\section{Dissociative and competitive Langmuir isotherms: a model of N$_2$ on W(100)}

\subsection{Result}

Take a surface of equivalent, independent sites, each holding at most one particle, in equilibrium with an ideal gas mixture. The coverage $\theta_i$ is the mean fraction of sites held by species $i$:
\begin{equation}
\theta_i=\frac{w_i}{1+\sum_j w_j},\qquad
w_j=\begin{cases} b_jP_j & \text{adsorbed intact,}\\ (K_jP_j)^{1/2} & \text{diatomic, adsorbed as two like atoms.}\end{cases}
\label{eq:general}
\end{equation}
Here $P_j$ is the partial pressure of gas $j$, and $b_j$ and $K_j$ depend on temperature. For a dissociating gas alone,
\begin{equation}
\theta=\frac{(KP)^{1/2}}{1+(KP)^{1/2}} .
\label{eq:diss}
\end{equation}
A single site is enough to derive both formulas.

\subsection{One site, two states}

The site is empty or holds one N atom. Energies are counted from the ground state of the gas molecule. Moving half a molecule from that state onto a site lowers the free energy by $g$, which includes the vibrations of the adsorbed atom. The rest of the surface supplies single atoms at chemical potential $\mu_{\mathrm N}$. Equilibrium of N$_2$(gas) $\rightleftharpoons$ 2N(adsorbed) requires
\begin{equation}
\mu_{\mathrm N}=\tfrac12\,\mu_{\mathrm{N_2}} .
\end{equation}
For the ideal gas, with molecular mass $m$ and internal partition function $q$,
\begin{equation}
\mu_{\mathrm{N_2}}=k_BT\ln\frac{P}{P^*},\qquad
P^*=\frac{k_BT\,q}{\lambda^3},\qquad
\lambda=\frac{h}{\sqrt{2\pi mk_BT}} .
\end{equation}
The empty site has weight 1 and the occupied site has weight
\begin{equation}
x=e^{(\mu_{\mathrm N}+g)/k_BT}=(KP)^{1/2},\qquad
K=\frac{e^{2g/k_BT}}{P^*} .
\end{equation}
The probability of occupation is $\theta=x/(1+x)$, which is \eqref{eq:diss}. Its logarithmic slope at fixed temperature is
\begin{equation}
\frac{d\ln\theta}{d\ln P}=\frac{1-\theta}{2},
\end{equation}
which tends to $1/2$ at low coverage.

\textbf{Numbers.} Take $T=$ 1500 K, $P=$ 10⁻⁵ Pa and $m=$ 28 amu. The model parameters are assumed: $q=$ 300 at this temperature and $g=$ 3 eV. Then $P^*=$ 1.01 × 10¹⁶ Pa, $K=$ 1.44 × 10⁴ Pa$^{-1}$, $x=$ 0.379 and $\theta=$ 0.275. These values belong to the model.

\subsection{One site, three states}

Let a second gas B adsorb intact on the same site. Its chemical potential is $k_BT\ln P_{\mathrm B}$ plus a term that depends on temperature alone, so its weight is proportional to pressure, $y=b_{\mathrm B}P_{\mathrm B}$. The three weights $1$, $x$ and $y$ give
\begin{equation}
\theta_{\mathrm N}=\frac{x}{1+x+y},\qquad
\theta_{\mathrm B}=\frac{y}{1+x+y},\qquad
\frac{\theta_{\mathrm N}}{\theta_{\mathrm B}}=\frac{(KP)^{1/2}}{b_{\mathrm B}P_{\mathrm B}} .
\end{equation}
Raising both partial pressures fourfold therefore halves $\theta_{\mathrm N}/\theta_{\mathrm B}$.

With assumed $b_{\mathrm B}=$ 10⁵ Pa$^{-1}$ and $P_{\mathrm B}=$ 10⁻⁵ Pa, the weight is $y=$ 1.00. The nitrogen coverage drops from 0.275 to 0.159, and $\theta_{\mathrm B}=$ 0.420.

\subsection{Comparison with the general statement}

For $M$ independent sites the grand partition function is a product of one-site factors:
\begin{equation}
\Xi=\Bigl(1+\sum_j w_j\Bigr)^M,\qquad
\theta_i=\frac{w_i}{M}\frac{\partial\ln\Xi}{\partial w_i}=\frac{w_i}{1+\sum_j w_j} .
\end{equation}
$M$ cancels, so the one-site answer is \eqref{eq:general} itself.

\subsection{Where the single atoms come from}

The one-site model relies on the other sites as a source of single atoms. Now isolate a patch of $M\ge2$ sites that starts empty, exchanges nitrogen with the gas as whole molecules, and lets its atoms reach every arrangement. The atom number is then even. Each arrangement of $2n$ atoms has weight
\begin{equation}
e^{(n\mu_{\mathrm{N_2}}+2ng)/k_BT}=x^{2n} .
\end{equation}
For $M=2$ the patch is empty or full, so
\begin{equation}
\theta_2=\frac{x^2}{1+x^2}=\frac{KP}{1+KP},
\end{equation}
without a square root. For general $M$, the even terms of $(1+x)^M$ give
\begin{equation}
\Xi_M=\frac{(1+x)^M+(1-x)^M}{2},\qquad
\theta_M=\frac{x}{M}\frac{d\ln\Xi_M}{dx}
=\frac{x}{1+x}\,\frac{1-r^{M-1}}{1+r^M},\qquad r=\frac{1-x}{1+x} .
\label{eq:patch}
\end{equation}
Since $|r|<1$ for $x>0$, $\theta_M$ tends to \eqref{eq:diss} as $M\to\infty$ at fixed pressure. For the nitrogen numbers above, without B:

\begin{center}
\begin{tabular}{lc}
Sites $M$ & Coverage \\ \hline
2 & 0.126 \\
4 & 0.240 \\
8 & 0.273 \\
$\infty$ & 0.275
\end{tabular}
\end{center}

The two-site patch has less than half the coverage of the large surface. The order of limits matters: at fixed $M$ and $P\to0$, \eqref{eq:patch} gives $\theta_M\to(M-1)KP$, which is linear in pressure. The square-root law follows when the surface is made large first.

Letting $P\to0$ at fixed $M$ leads to the left side of the figure, which shows the coverage by nitrogen alone against pressure on logarithmic axes, at $T=$ 1500 K with $q=$ 300 and $g=$ 3 eV. There the curves of the finite patches fall with slope 1, while that of the large surface keeps slope $1/2$. The larger the patch, the lower the pressure down to which it follows the large surface.

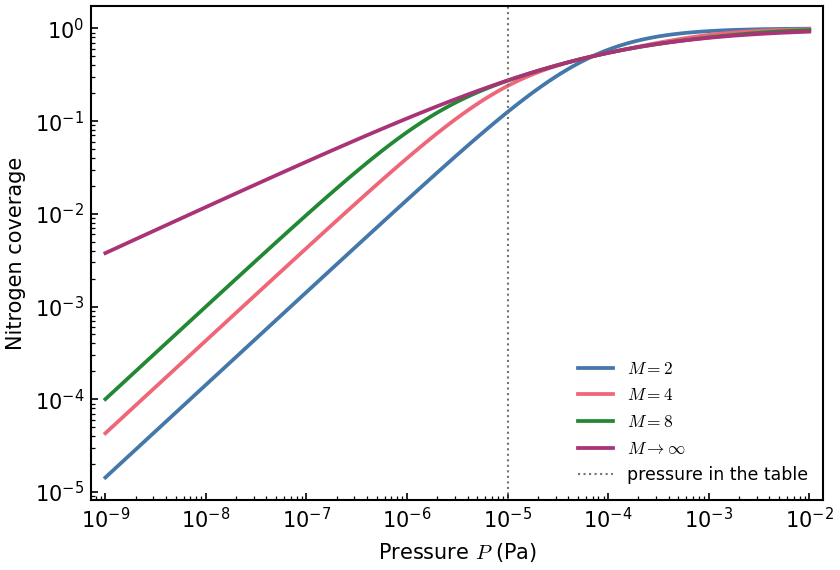

